# Ion track in germanium: what happens when the deposit, the diffusivity or the transfer time changes?

A fast Bi ion crossing germanium gives energy to the electrons along its path. The electrons spread this energy sideways while they pass it to the lattice. The model below treats this competition with constant coefficients. Its parameters are assumed, so its numbers describe the model track and are not measured properties of germanium.

## The question

The reference track has these assumed parameters:

- energy deposit per length $S$ = 30000 eV/nm
- electronic energy diffusivity $D_e$ = 2.5 cm²/s
- electron-to-lattice transfer time $\tau$ = 100 fs
- threshold energy density $u_c$ = 30 eV/nm³, which defines the edge of the "hot core"

Let $u(r)$ be the final energy density given to the lattice at distance $r$ from the track. The core radius $r_c$ is defined by $u(r_c)=u_c$. Two probe points lie at 2 nm (near) and 20 nm (far).

One parameter is changed at a time, with the others kept at their reference values:

- **A:** $S$ is halved.
- **B:** $D_e$ is reduced to a quarter.
- **C:** $\tau$ is made four times longer.
- **D:** $D_e$ is made four times larger.

For each change, do the two densities and the core radius rise or fall, and by how much?

## The result to use

The premises are a long straight track in a uniform, isotropic medium, an instantaneous deposit on the line $r=0$ at $t=0$, no return of energy from the lattice, and no heat conduction within the lattice. The electronic energy density $u_e$ then obeys, for $t>0$,

$$\frac{\partial u_e}{\partial t}=D_e\nabla^2u_e-\frac{u_e}{\tau},\qquad \frac{\partial u_{\rm lat}}{\partial t}=\frac{u_e}{\tau}.$$

Here $u_{\rm lat}$ counts the energy added to the lattice, starting from zero. The solution for the line deposit is

$$u_e(r,t)=\frac{S}{4\pi D_et}\exp\!\left(-\frac{r^2}{4D_et}-\frac{t}{\tau}\right).$$

Integrating $u_e/\tau$ over all times gives the final lattice density. With $s=t/\tau$, $L=\sqrt{D_e\tau}$ and $x=r/L$,

$$u(r)=\frac{S}{4\pi L^2}\int_0^\infty\frac{ds}{s}\,e^{-s-x^2/(4s)}.$$

The substitution $s=(x/2)e^y$ turns the exponent into $-x\cosh y$ and $ds/s$ into $dy$. The integral over all $y$ is $2K_0(x)$, where $K_0$ is the modified Bessel function of the second kind. Therefore

$$\boxed{u(r)=\frac{S}{2\pi L^2}\,K_0\!\left(\frac rL\right)}$$

The energy per track length deposited beyond radius $r$ is $S\,xK_1(x)$. As $x\to0$, $xK_1(x)\to1$, so the lattice receives the whole deposit $S$. The density diverges logarithmically on the line, but the energy there is finite.

For the reference track, $L$ = 5 nm.

## First answer: reasoning

### Two knobs, not three

The final profile depends on $D_e$ and $\tau$ through their product. Change B halves $L$. Changes C and D both double $L$, so they must give the same final profile.

They differ in timing. Integrating $u_e$ over the cross-section gives $Se^{-t/\tau}$, so the lattice has received $S(1-e^{-t/\tau})$ by time $t$. Case C is therefore four times slower than case D in reaching any given fraction of its final energy.

### Change A: less energy, same shape

The density is proportional to $S$. Halving $S$ halves it at both probes, and the core radius falls.

To estimate the radius, write its definition as

$$K_0(x_c)=\frac{2\pi L^2u_c}{S},\qquad x_c=\frac{r_c}{L}.$$

Since $K_0'=-K_1$, differentiation at fixed $L$ gives

$$\frac{d\ln r_c}{d\ln S}=\frac1{g(x_c)},\qquad g(x)=\frac{xK_1(x)}{K_0(x)}.$$

The function $g$ increases with $x$, because

$$g'(x)=x\left[\frac{K_1(x)^2}{K_0(x)^2}-1\right]>0.$$

The inequality $K_1>K_0$ follows from $K_\nu(x)=\int_0^\infty e^{-x\cosh y}\cosh(\nu y)\,dy$. As $S$ falls, $x_c$ and $g(x_c)$ fall too, and the radius becomes more sensitive to $S$. The new radius must thus be less than $2^{-1/g(x_c)}$ times the old one, with $g$ taken at the reference track. Here $g(x_c)$ = 2.19, which puts the ratio below 0.729.

### Changes B to D: energy moves between near and far

At a fixed point,

$$\frac{\partial\ln u}{\partial\ln L}=g(r/L)-2.$$

A longer $L$ spreads the energy over more area, which contributes the $-2$. It also carries more energy outwards, which contributes $g$. The two effects balance at the pivot $x_*$, where $g(x_*)=2$:

$$x_*K_1(x_*)=2K_0(x_*),\qquad x_*=\;$$ 1.55.

There is one pivot, since $g$ rises from zero at $x\to0$ and exceeds $x$ for every positive $x$. Inside $r=x_*L$, a small increase in $L$ lowers the density; outside, it raises it.

For a finite change, the sign is certain if $r/L$ stays on one side of the pivot throughout:

- **Near probe.** The ratio $r/L$ starts at 0.400, becomes 0.800 in B and 0.200 in C and D. It stays below the pivot. The density rises in B and falls in C and D.
- **Far probe.** The ratio starts at 4, becomes 8 in B and 2 in C and D. It stays above the pivot. The density falls in B and rises in C and D.

The sizes can be bounded as well. At the near probe, the factor $1/L^2$ changes by four, while $K_0$ moves the other way. The density in B therefore rises by less than a factor of four, and in C and D it keeps more than a quarter of its old value.

At the far probe, $d\ln K_0/dx=-K_1/K_0<-1$. Doubling $L$ hence multiplies the density by more than $e^{x/2}/4$, with $x$ the old ratio. This is a factor above 1.85. Halving $L$ multiplies it by less than $4e^{-x}$, which is 0.0733.

### The core radius needs more care

The reference core edge lies at $x_c$ = 1.74, just outside the pivot in the sense that $x_c>x_*$.

In B, the ratio $r/L$ at the old edge grows and stays above the pivot. The density at that point falls below threshold, so the core shrinks. Its new radius is still more than half the old one, because the scaled edge $x_c$ grows when $L$ falls.

In C and D, the ratio at the old edge crosses the pivot. The slope at the start cannot settle the sign. Compare the densities directly: doubling $L$ leaves the density unchanged where

$$K_0(x/2)=4K_0(x),\qquad x=\;$$ 2.15.

The quotient $K_0(x/2)/K_0(x)$ increases with $x$, because its logarithmic slope is $[g(x)-g(x/2)]/x>0$. Points inside this crossing lose density. The old core edge is one of them, so the core shrinks in C and D too.

Thus the core shrinks whether $L$ is halved or doubled. A maximum must lie between these two choices.

## Second answer: calculation

The boxed formula gives the densities. For the radius, solve $K_0(x_c)=2\pi L^2u_c/S$ and multiply the root by $L$.

| Track | $L$ (nm) | $u$ near (eV/nm³) | $u$ far (eV/nm³) | $r_c$ (nm) |
|---|---|---|---|---|
| Reference | 5 | 213 | 2.13 | 8.71 |
| A: $S/2$ | 5 | 106 | 1.07 | 6.05 |
| B: $D_e/4$ | 2.50 | 432 | 0.112 | 7.24 |
| C: $4\tau$ | 10 | 83.7 | 5.44 | 7.32 |
| D: $4D_e$ | 10 | 83.7 | 5.44 | 7.32 |

Relative to the reference, the factors are:

| Change | Near density | Far density | Core radius |
|---|---|---|---|
| A | 0.500 | 0.500 | 0.695 |
| B | 2.03 | 0.0525 | 0.831 |
| C, D | 0.393 | 2.55 | 0.840 |

Every sign agrees with the reasoning, and every factor respects its bound.

Compared with the reference profile, A is lower by the same factor everywhere, B is higher near the track and lower far from it, and the shared profile of C and D does the reverse. The curves show the final lattice density $u(r)$, with all parameters except the changed one kept at $S$ = 30000 eV/nm, $D_e$ = 2.5 cm²/s and $\tau$ = 100 fs. Each changed profile crosses the threshold $u_c$ = 30 eV/nm³ at a smaller radius than the reference does.

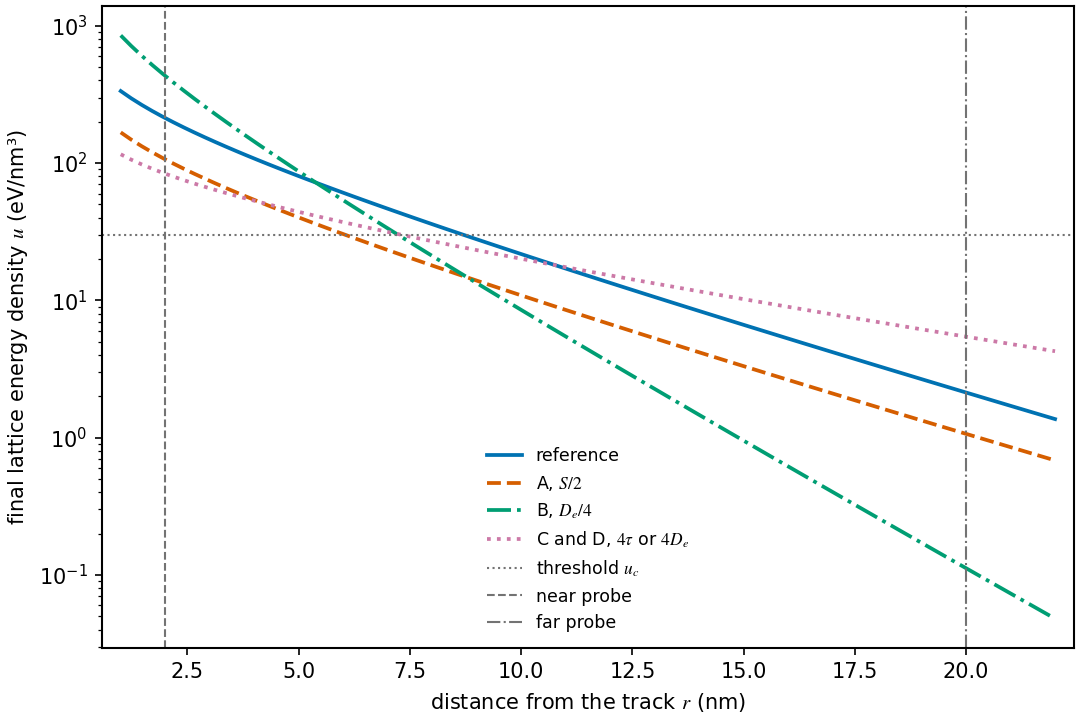

The timing separates C from D. The lattice has received nine tenths of its final energy after $\tau\ln10$. This takes 921 fs in C and 230 fs in D.

## Where the core is widest

Eliminating $L$ from the threshold condition gives

$$r_c^2=\frac{S}{2\pi u_c}\,x_c^2K_0(x_c).$$

At fixed $S$ and $u_c$, changing $L$ moves $x_c$ along this curve. Setting the derivative of $x^2K_0(x)$ to zero gives $2K_0(x)=xK_1(x)$, the pivot condition again. The derivative is positive below the pivot and negative above it, so this is the maximum:

$$L_{\rm best}=\sqrt{\frac{S\,K_0(x_*)}{2\pi u_c}},\qquad r_{\max}=x_*L_{\rm best}.$$

For the assumed $S$ and $u_c$, $L_{\rm best}$ = 5.64 nm and $r_{\max}$ = 8.75 nm. With $D_e$ kept at its reference value, this corresponds to $\tau$ = 127 fs.

The local response follows from the threshold condition at fixed $S$:

$$\frac{d\ln r_c}{d\ln L}=1-\frac{2}{g(x_c)}.$$

At the reference track this slope is 0.0879. Since $L\propto\sqrt\tau$, the slope with respect to $\ln\tau$ is half as large, 0.0440. A small increase in $\tau$ therefore widens the core slightly, while the fourfold increase in C carries the track past the maximum and narrows it.

## Answer in brief

- **Less deposit (A)** lowers the density by the same factor everywhere and shrinks the core.
- **Slower diffusion (B)** concentrates energy near the track, starves the far region and shrinks this core.
- **Slower transfer (C) or faster diffusion (D)** drains the near region and feeds the far region. Both shrink this core by the same amount, at different speeds.
- **For a change in $L$**, compare $r/L$ with the pivot before and after. If both values lie on the same side, the sign of the density change follows at once. If they straddle it, compare $K_0(r/L)/L^2$ for the two values of $L$.